Cycle-averaged ionisation condition and on-phase electron temperature

Student: I have a nitrogen plasma for nitriding a surface, and its power is switched on and off periodically. The density rises while the power is on and falls while it is off. How can a balance between ionisation and loss fix the electron temperature if neither phase is in balance?

Lecturer: The balance holds over a whole cycle. Let me state the premises first, so that you can attack them one by one.

(a) The plasma is quasi-neutral with one positive ion species and no negative ions. One volume-averaged density n(t) then describes both electrons and ions.

(b) Electrons are created by single-step ionisation of a gas of constant density ng. The ionisation frequency per electron is ν_iz = K·ng, with K = K0·exp(−E/T). Here K0 and E are positive constants. T stands for kB times the electron temperature, so T and E are both energies.

(c) Charged particles are lost at the walls. The wall flux is h·n·u, with h the ratio of edge density to average density and u the ion speed at the sheath edge.

(d) The period is τ. The power is on for a time D·τ and off for (1 − D)·τ, with 0 < D ≤ 1.

(e) T has one constant value T_on throughout the on phase, and ionisation is zero in the off phase.

(f) The product h·u has one constant value in each phase.

Student: Premise (c) gives a flux, but you need a frequency. Where does that come from?

Lecturer: From counting particles. For a plasma of volume V and wall area A,

V·dn/dt = V·ν_iz·n − A·h·n·u.

Division by V gives

dn/dt = [ν_iz(t) − ν_L(t)]·n, with ν_L = h·u·A/V.   (1)

The loss is proportional to n, so ν_L does not contain the density. By premise (f) it equals a constant ν_on in the on phase and a constant ν_off in the off phase. Both are positive.

Student: Now you want periodicity. Do you simply average equation (1) over time?

Lecturer: I solve it first. For any integrable ν_iz(t) and ν_L(t), the solution that starts from n(0) > 0 is

n(t) = n(0)·exp{ ∫ from 0 to t of [ν_iz(t′) − ν_L(t′)] dt′ }.   (2)

Differentiating the exponential brings down the bracket at time t, which reproduces (1), and t = 0 gives n(0). The exponential is positive, so n stays positive.

A periodic discharge has n(τ) = n(0). Put t = τ in (2) and divide by n(0). The exponential must equal 1, and for a real exponent this means that the exponent is zero:

∫ from 0 to τ of ν_iz dt = ∫ from 0 to τ of ν_L dt.

Dividing by τ, and writing ⟨ ⟩ for the plain time average over one period, gives

⟨ν_iz⟩ = ⟨ν_L⟩.   (3)

The argument also runs backwards. If (3) holds and the frequencies repeat with period τ, then n(τ) = n(0), and each later cycle repeats the first.

Student: I object to the plain average. More particles are lost when more are present. Shouldn't each frequency be weighted with the density?

Lecturer: The weighted statement is true as well. Integrate (1) directly over a period. The left side gives n(τ) − n(0) = 0, so

⟨ν_iz·n⟩ = ⟨ν_L·n⟩.   (4)

Equation (4) says that the numbers of particles created and lost per cycle are equal. Equation (3) says that the logarithm of n returns to its initial value. Both follow from (1) and periodicity. To use (4) you need the shape of n(t), whereas (3) contains frequencies alone. That is why I use (3).

Student: Then show me that the two do not contradict each other for the square pulse.

Lecturer: First evaluate (3). By premise (e), the ionisation frequency is K0·ng·exp(−E/T_on) for a fraction D of the period and zero for the rest. Its average is

⟨ν_iz⟩ = D·K0·ng·exp(−E/T_on).

The loss frequency is ν_on for the fraction D and ν_off for the fraction 1 − D, so

⟨ν_L⟩ = D·ν_on + (1 − D)·ν_off.

Equation (3) therefore becomes

D·K0·ng·exp(−E/T_on) = D·ν_on + (1 − D)·ν_off.   (5)

Divide by D and subtract ν_on. The net growth rate in the on phase is

γ = K0·ng·exp(−E/T_on) − ν_on = ν_off·(1 − D)/D.   (6)

Now (2) gives the density. With t measured from switch-on, it is n(0)·exp(γt) in the on phase. It reaches n1 = n(0)·exp(γDτ) at switch-off, and then decays as n1·exp[−ν_off·(t − Dτ)].

The net number created per unit volume in the on phase is the integral of γ·n, which is n1 − n(0). The number lost per unit volume in the off phase is the integral of ν_off·n, which is n1·{1 − exp[−ν_off·(1 − D)τ]}. By (6), ν_off·(1 − D)τ = γDτ, so the exponential equals n(0)/n1 and the loss is n1 − n(0). The two numbers agree, which is (4).

Student: Fine. Now the temperature.

Lecturer: Divide (5) by D·K0·ng:

exp(−E/T_on) = [D·ν_on + (1 − D)·ν_off] / (D·K0·ng).

Take the logarithm and change the sign on both sides, which inverts the fraction:

E/T_on = ln{ D·K0·ng / [D·ν_on + (1 − D)·ν_off] }.

Hence

T_on = E / ln{ D·K0·ng / [D·ν_on + (1 − D)·ν_off] }.   (7)

Student: What if the logarithm is zero or negative?

Lecturer: Then no positive, finite temperature satisfies (5). As T runs from zero to infinity, exp(−E/T) rises strictly from 0 to 1. So (5) has a solution, and a single one, when the fraction inside the logarithm exceeds 1:

D·K0·ng > D·ν_on + (1 − D)·ν_off.

Collecting the terms in D gives D·(K0·ng − ν_on + ν_off) > ν_off. If K0·ng > ν_on, the bracket is positive, and the condition reads

D > D_min = ν_off / (K0·ng − ν_on + ν_off).   (8)

If K0·ng ≤ ν_on, the bracket is at most ν_off, and no D up to 1 satisfies the inequality.

Student: Why not take the temperature of the continuous discharge? The gas and the reactor are the same.

Lecturer: Put D = 1 in (7). The continuous discharge has

T_1 = E / ln(K0·ng/ν_on).   (9)

At this temperature ionisation in the on phase equals ν_on, so the density stays constant while the power is on. In the off phase it still decays. Each cycle then multiplies the density by exp[−ν_off·(1 − D)τ], which is below 1 for D < 1. The discharge dies out cycle by cycle. To be periodic, the on phase must also replace what the off phase loses, and (6) states by how much.

Student: So a shorter duty means hotter electrons. Can you prove that for every D, or have you compared one case with D = 1?

Lecturer: Differentiate. Write Λ for the logarithm in (7) and L = D·ν_on + (1 − D)·ν_off. With K0, ng, ν_on and ν_off held fixed,

dΛ/dD = 1/D − (ν_on − ν_off)/L = [L − D·(ν_on − ν_off)]/(D·L) = ν_off/(D·L).

The last step uses L − D·(ν_on − ν_off) = ν_off. Since T_on = E/Λ, the chain rule gives dT_on/dD = −(E/Λ²)·dΛ/dD, and E/Λ² = T_on²/E. Therefore

dT_on/dD = −(T_on²/E)·ν_off/(D·L) < 0.   (10)

Within the range (8), T_on rises whenever D is reduced.

Student: The period τ has vanished from (7). Does it matter at all?

Lecturer: It matters for the density swing. From (6), n1/n(0) = exp[ν_off·(1 − D)τ], so at fixed D a longer period gives a larger swing. The temperature is unaffected, because both sides of the integrated balance are proportional to τ. The initial density n(0) has dropped out too, so particle balance leaves the density level free. Fixing that level takes a further equation, such as an energy balance.

Student: Let me go after premise (f). Suppose the electrons cool gradually after switch-off and u falls with them. Is ν_off still a constant?

Lecturer: Then it is a function of time, but (3) still holds. The off-phase part of ⟨ν_L⟩ is the integral of ν_L over the off phase, divided by τ. That equals (1 − D) times the mean of ν_L over the off phase. Equation (7) keeps its form if ν_off denotes this plain time mean.

If instead ν_on depends on T_on, (5) is still the correct balance, but T_on appears on both sides. Equation (7) is then an implicit equation rather than an explicit answer.

Student: And premise (e)? Some ionisation could continue after switch-off.

Lecturer: Let S be its contribution to ⟨ν_iz⟩, with 0 < S < L. The right side of (5) becomes L − S. The on phase has less to supply, and because exp(−E/T) increases with T, T_on is lower than (7) gives.

Student: What if T varies during the on phase? Is T_on then its time average?

Lecturer: No. The balance averages f(T) = exp(−E/T), not T. With zero ionisation in the off phase and the same loss frequencies, (7) defines T_on through f(T_on) = mean of f(T) over the on phase. Two derivatives give

f″(T) = f(T)·E·(E − 2T)/T⁴,

so f is convex for T < E/2. If T(t) stays in that range, Jensen's inequality says that f at the mean temperature is at most the mean of f, which is f(T_on). Since f increases with T, the mean on-phase temperature is at most T_on.

Student: Then put numbers in, for my nitrogen plasma.

Lecturer: Take a model reactor for surface nitridation. The given conditions are a nitrogen pressure p = 2 Pa, a gas temperature Tg = 400 K, a duty D = 0.25 and a period τ = 0.1 ms. The assumed model parameters are K0 = 2 × 10⁻¹⁴ m³/s, E = 16 eV, ν_on = 3 × 10⁴ s⁻¹ and ν_off = 10⁴ s⁻¹. The results belong to this model.

The ideal gas law gives ng = p/(kB·Tg) = 3.62 × 10²⁰ m⁻³, so K0·ng = 7.24 × 10⁶ s⁻¹. From (8), D_min = 0.00138, which lies below the chosen duty, so a solution exists.

The averaged loss frequency is L = 15000 s⁻¹. The fraction inside the logarithm is D·K0·ng/L = 121, and its logarithm is 4.79. Equation (7) gives

T_on = 3.34 eV.

Student: Check it against the cycle itself.

Lecturer: At this temperature the on-phase ionisation frequency is 60000 s⁻¹. Subtracting ν_on and multiplying by Dτ gives a rise in ln n of 0.750. The off phase lowers ln n by ν_off·(1 − D)τ = 0.750. The cycle closes, and the density swings by a factor n1/n(0) = 2.12.

For the continuous discharge, (9) gives T_1 = 2.92 eV. If the pulsed discharge were held at T_1 in its on phase, each cycle would multiply the density by 0.472. The extra 0.422 eV in T_on supplies the ionisation that makes up for the off-phase loss.

D is varied in the plot of T_on from (7), with p = 2 Pa, Tg = 400 K, K0 = 2 × 10⁻¹⁴ m³/s, E = 16 eV, ν_on = 3 × 10⁴ s⁻¹ and ν_off = 10⁴ s⁻¹ held fixed. T_on rises throughout as the duty is reduced, and it meets the continuous value T_1 only at D = 1.

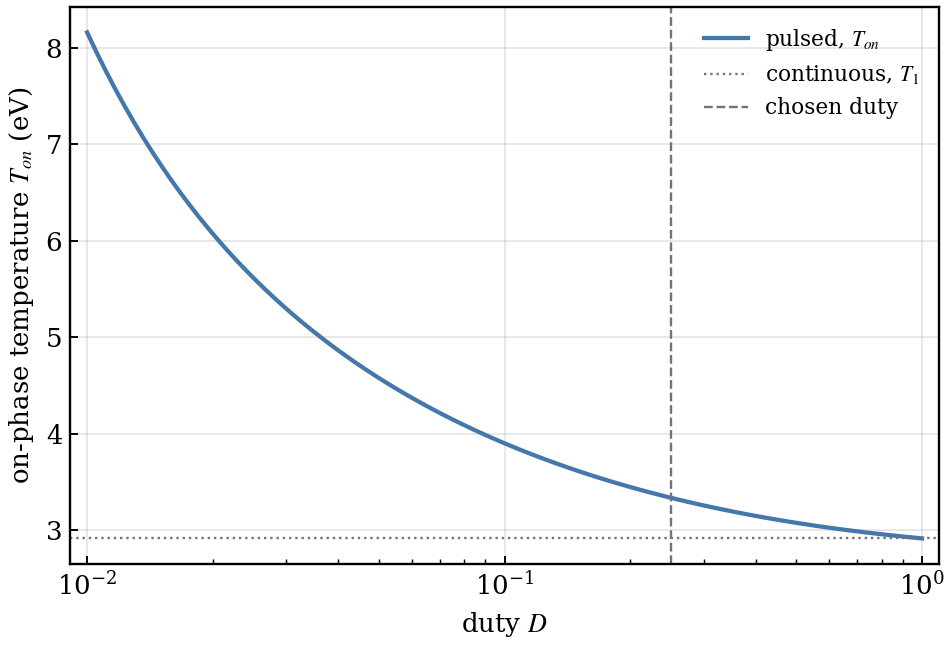

